Polarisation limit of spin-dependent recombination at dangling bonds

A dangling bond that holds one unpaired electron can take up a carrier of opposite spin into the same orbital. If the two electrons must form a singlet, the capture rate depends on how both spins are polarised, and a microwave field that removes one polarisation changes the rate. The largest fractional increase obtainable by saturating one resonance is

Δ = Pc Pd/(1 − Pc Pd),

where Pc and Pd are the equilibrium polarisations of carriers and defects. Two derivations follow.

Model and conventions

The system is a model of Pb centres, silicon dangling bonds at a silicon–oxide interface. Each singly occupied defect has spin 1/2. The carriers are conduction electrons of spin 1/2, dilute enough for Boltzmann statistics. Their density is n, and the density of singly occupied defects is N. Both densities are held fixed when the microwave field is switched on.

The static field B points along z. A spin with g factor g > 0 has the energy gμB B m, with m = ±1/2, so m = −1/2 (↓) is the lower level. Hyperfine and spin–orbit terms beyond a scalar g are left out. The polarisation is defined as

P = (population of ↓ − population of ↑)/(total population),

which is positive in equilibrium. For each species let

x = gμB B/(2kT),

with k the Boltzmann constant and T the temperature; the subscripts c and d mark carriers and defects.

Carrier and defect meet without previous spin correlation. The spin state does not change during the encounter, and capture occurs from the singlet part alone. If q is the probability of finding a pair in the singlet, the capture rate per unit area of interface or per unit volume, according to how n and N enter, is

R = K n N q,

where K is a spin-independent coefficient. Spin relaxation is taken to be fast compared with capture, so that capture itself does not alter the polarisations. Saturating a resonance means driving it until the two levels of that species are equally populated; the other species remains in equilibrium.

With R₀ and q₀ for the undriven state and R₁ and q₁ for the saturated state, K, n and N cancel:

Δ = (R₁ − R₀)/R₀ = q₁/q₀ − 1.

The task is to find q₀ and q₁.

First derivation: density operators

Let σc and σd be the vectors of Pauli operators of the two spins. The total spin operator, in units of ħ, is S = (σc + σd)/2. Since σc² = σd² = 3,

S² = (6 + 2σc·σd)/4, hence σc·σd = 2S² − 3.

In the singlet S² = 0 and σc·σd = −3. In the triplet S² = 2 and σc·σd = 1. The operator

Π = (1 − σc·σd)/4

therefore equals 1 on the singlet and 0 on the triplet: it is the singlet projector.

Any state of one spin 1/2 can be written as ρ = (1 + p·σ)/2, where p = ⟨σ⟩. Absence of correlation means that the pair state is the product ρc ⊗ ρd. The expectation value of each product of Pauli operators then factorises, and

q = Tr[Π(ρc ⊗ ρd)] = (1 − pc·pd)/4.

This holds for polarisations of any size and direction.

In equilibrium both vectors lie along the field: pc = −Pc ẑ and pd = −Pd ẑ. The two minus signs cancel in the scalar product, so

q₀ = (1 − Pc Pd)/4.

Now saturate the carrier resonance. Equal populations make the z component of pc vanish. The drive may leave a transverse component, but pd still points along z, so pc·pd = 0 and

q₁ = 1/4.

Saturating the defect resonance instead exchanges the roles of the two vectors and gives the same q₁. In either case

Δ = 1/(1 − Pc Pd) − 1 = Pc Pd/(1 − Pc Pd).

It remains to insert the thermal polarisations. The Hamiltonian of one spin is gμB B σz/2, so its equilibrium state is

ρ = exp(−xσz)/Tr exp(−xσz) = (1 − σz tanh x)/2,

where σz² = 1 was used to write exp(−xσz) = cosh x − σz sinh x. Comparison with p = −P ẑ gives P = tanh x. Thus

Δ = tanh xc tanh xd/(1 − tanh xc tanh xd).

Second derivation: counting pairs and solving for the driven populations

This route uses level populations and the overlap of four product states with the singlet.

The singlet state is (|↑↓⟩ − |↓↑⟩)/√2, with the carrier arrow first. Its squared overlap with |↑↓⟩ or |↓↑⟩ is 1/2, and with |↑↑⟩ or |↓↓⟩ it is 0. For spins distributed over the levels without coherence, q is therefore half the fraction of antiparallel pairs.

The Boltzmann weights of the pairs are

↓↓: exp(xc + xd)
↑↑: exp(−xc − xd)
↓↑: exp(xc − xd)
↑↓: exp(−xc + xd).

The sum of all four is 4 cosh xc cosh xd. The two antiparallel weights add up to 2 cosh(xc − xd). Half their fraction is

q₀ = cosh(xc − xd)/(4 cosh xc cosh xd).

Next let the microwave field drive the carriers. Let u and v be the fractions of carriers in ↓ and ↑, with u + v = 1. Relaxation takes carriers from ↑ to ↓ at the rate a and from ↓ to ↑ at the rate b. Detailed balance requires b/a = exp(−2xc). The field induces transitions at the same rate w in both directions. Then

du/dt = av − bu + w(v − u).

In the steady state, with u = (1 + D)/2 and v = (1 − D)/2, this gives

D = u − v = (a − b)/(a + b + 2w).

For w = 0 the ratio is (1 − exp(−2xc))/(1 + exp(−2xc)) = tanh xc = Pc. For w > 0 it can be written as

D = (1 − s)Pc, with s = 2w/(a + b + 2w).

The degree of saturation s rises from 0 towards 1 as w grows. The driven populations are a mixture of a thermal part with weight 1 − s and an unpolarised part with weight s. In the unpolarised part, half the carriers are antiparallel to a defect of either orientation, and half of those pairs count as singlets, so its singlet probability is 1/4. Hence

q(s) = (1 − s)q₀ + s/4,

and the fractional increase is

q(s)/q₀ − 1 = s[1/(4q₀) − 1].

At full saturation, s → 1, it becomes

Δ = cosh xc cosh xd/cosh(xc − xd) − 1.

The addition theorem cosh(xc − xd) = cosh xc cosh xd − sinh xc sinh xd turns this into

Δ = sinh xc sinh xd/cosh(xc − xd).

Division of numerator and denominator by cosh xc cosh xd gives

Δ = tanh xc tanh xd/(1 − tanh xc tanh xd) = Pc Pd/(1 − Pc Pd),

in agreement with the first derivation. Partial saturation yields sΔ, so Δ is the upper limit for steady driving of this kind.

The high-temperature form

For xc and xd much smaller than 1, the leading term is

Δ ≈ xc xd = gc gd [μB B/(2kT)]².

If both g factors equal g, the full expression reduces to

Δ = sinh² x = x² + x⁴/3 + …, with x = gμB B/(2kT).

The leading term is the square (gμB B/2kT)². The next term needs the hyperbolic tangent: putting P = x into P²/(1 − P²) would give x² + x⁴ + …, whose correction is three times too large.

Numbers for a model interface

Take B = 0.34 T and T = 4 K. The g factors are assumed parameters of the model: gc = 2.00 for carriers and gd = 2.01 for defects. The resonance frequencies gμB B/h, with h the Planck constant, are 9.517 GHz and 9.565 GHz. They lie 47.6 MHz apart, and both lines are assumed narrow enough for one to be driven without the other.

The equilibrium polarisations are Pc = 0.05703 and Pd = 0.05732. The limit is

Δ = 0.3280 percent.

The high-temperature form gives 0.3276 percent. The full value exceeds it by 0.11 percent of itself, so at this field and temperature the quadratic form already gives the model's limit to that accuracy.

The same model at the same field gives for two other temperatures:

T = 300 K: Δ = 5.82 × 10⁻⁷; high-temperature form 5.82 × 10⁻⁷.
T = 0.4 K: Δ = 0.365; high-temperature form 0.328.

The full value reaches 1.1 times the high-temperature form at T = 0.426 K.

On cooling, the full value of Δ climbs away from the high-temperature form, while towards the warm end of the plot the two curves merge. Both are drawn against temperature at B = 0.34 T, with gc = 2.00 and gd = 2.01 held fixed. The vertical line marks the temperature at which their ratio is 1.1.

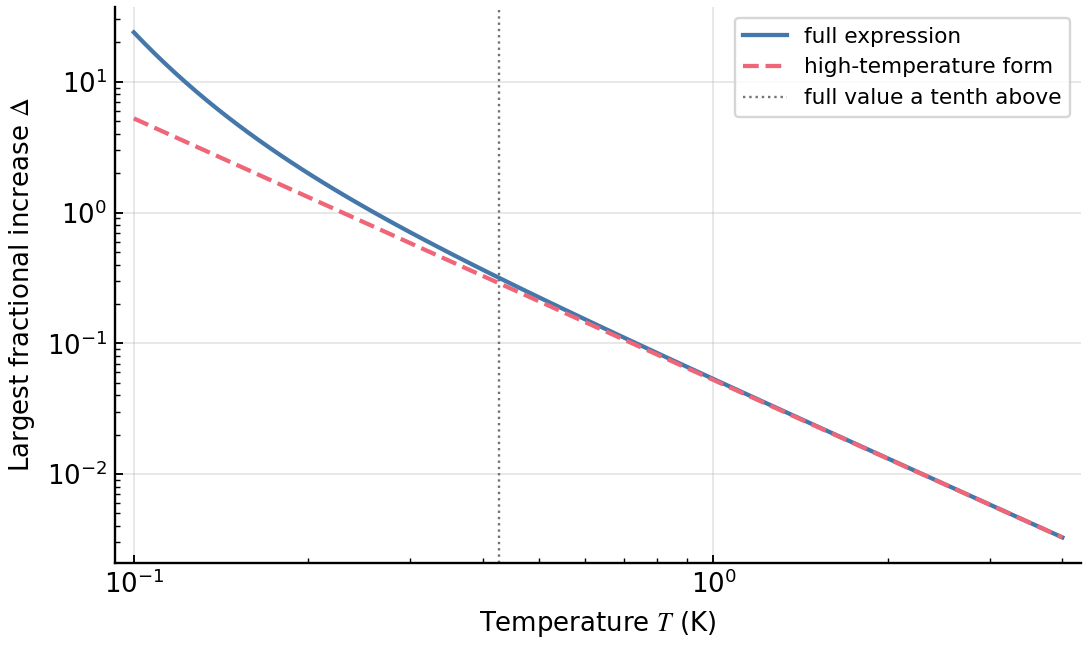

What the limit says about ageing

The fraction Δ does not contain N. Creating more defects of the same kind leaves it unchanged. The absolute increase in capture rate does contain N:

R₁ − R₀ = K n N Pc Pd/4.

At fixed K, n and polarisations it is proportional to the density of singly occupied defects.

Suppose that a recombination current is proportional to R and comes from these defects alone. Let it be 1.0 nA before stress and 3.0 nA after stress, with K and n unchanged. Then N has grown by the factor 3.0. If both currents are those of the model interface at 0.34 T and 4 K, full saturation raises the current by 3.28 pA before stress and by 9.84 pA after it, while the fractional change is the same in both cases.

The two measures also behave differently towards complete polarisation. As Pc Pd → 1, the undriven rate R₀ tends to zero and Δ grows without bound. The absolute increase tends to the finite value K n N/4.

What each route assumes

Both routes assume uncorrelated pairs, capture from the singlet alone, a spin state that stays unchanged during the encounter, fixed n and N, and relaxation fast compared with capture. Both identify the equilibrium polarisation with tanh x, which follows here from Boltzmann statistics and isolated spins 1/2 with a scalar g.

The density-operator route needs the thermal state in its last step alone. Up to Δ = Pc Pd/(1 − Pc Pd), the polarisations along the field may have any origin. It allows transverse polarisation of the driven species, provided that the other species stays polarised along the field. It takes full saturation as a premise and does not describe how the drive brings it about.

The counting route starts from thermal populations and treats the spins as distributed over the field levels without coherence. It assumes that the drive causes transitions at equal rates in both directions and that relaxation obeys detailed balance. In return it gives the approach to saturation, sΔ, as well as the limit Δ.